# How long at 300 K replaces 1 s at 400 K?

**Q:** My transistor's oxide traps, with an effective emission-time prefactor of $10^{-13}$ s, recover for 1 s at 400 K. Can I get the equivalent wait at 300 K from this plot? Time isn't on either axis.

**A:** Yes, use the pink peaks as a clock. Here $f$ is the fraction of traps with barrier $E$ that are still filled. Each peak marks the barrier whose mean emission time equals the elapsed time.

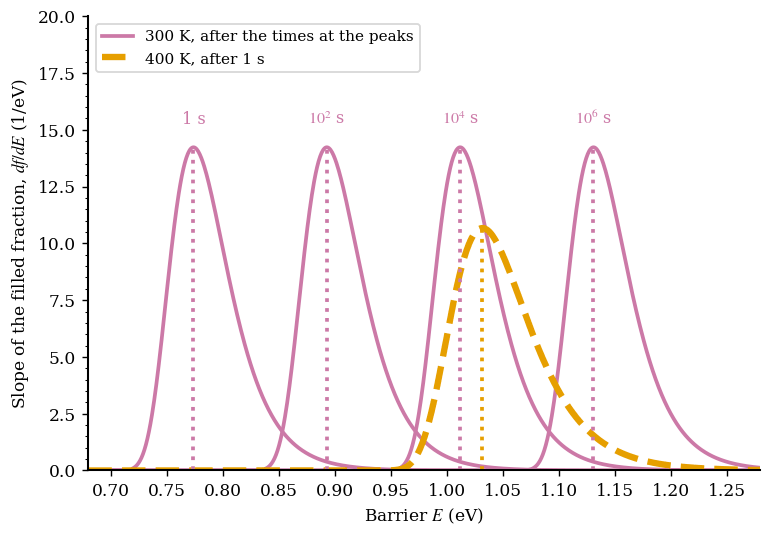

The curves are drawn for Arrhenius emission with your prefactor and no recapture, so at fixed temperature the peak moves in proportion to the logarithm of time. That's why the pink dotted lines are evenly spaced, and why you can interpolate between them.

Find the two pink dotted lines on either side of the orange one. Let $t_\text{left}$ be the time on the left one, and $x$ the fraction of the gap at which the orange line stands. Neighbouring pink times differ by a factor of 100, so

$$t_{300} = t_\text{left}\times 100^{x}.$$

You should get roughly $2\times10^4$ s, about six hours. Misreading the orange position by 0.005 eV changes this by about 20%.

Don't reuse the ratio for other times. Peak shifts per decade scale with temperature, so 10 s at 400 K needs $10^{4/3}\approx 22$ times the wait, not 10.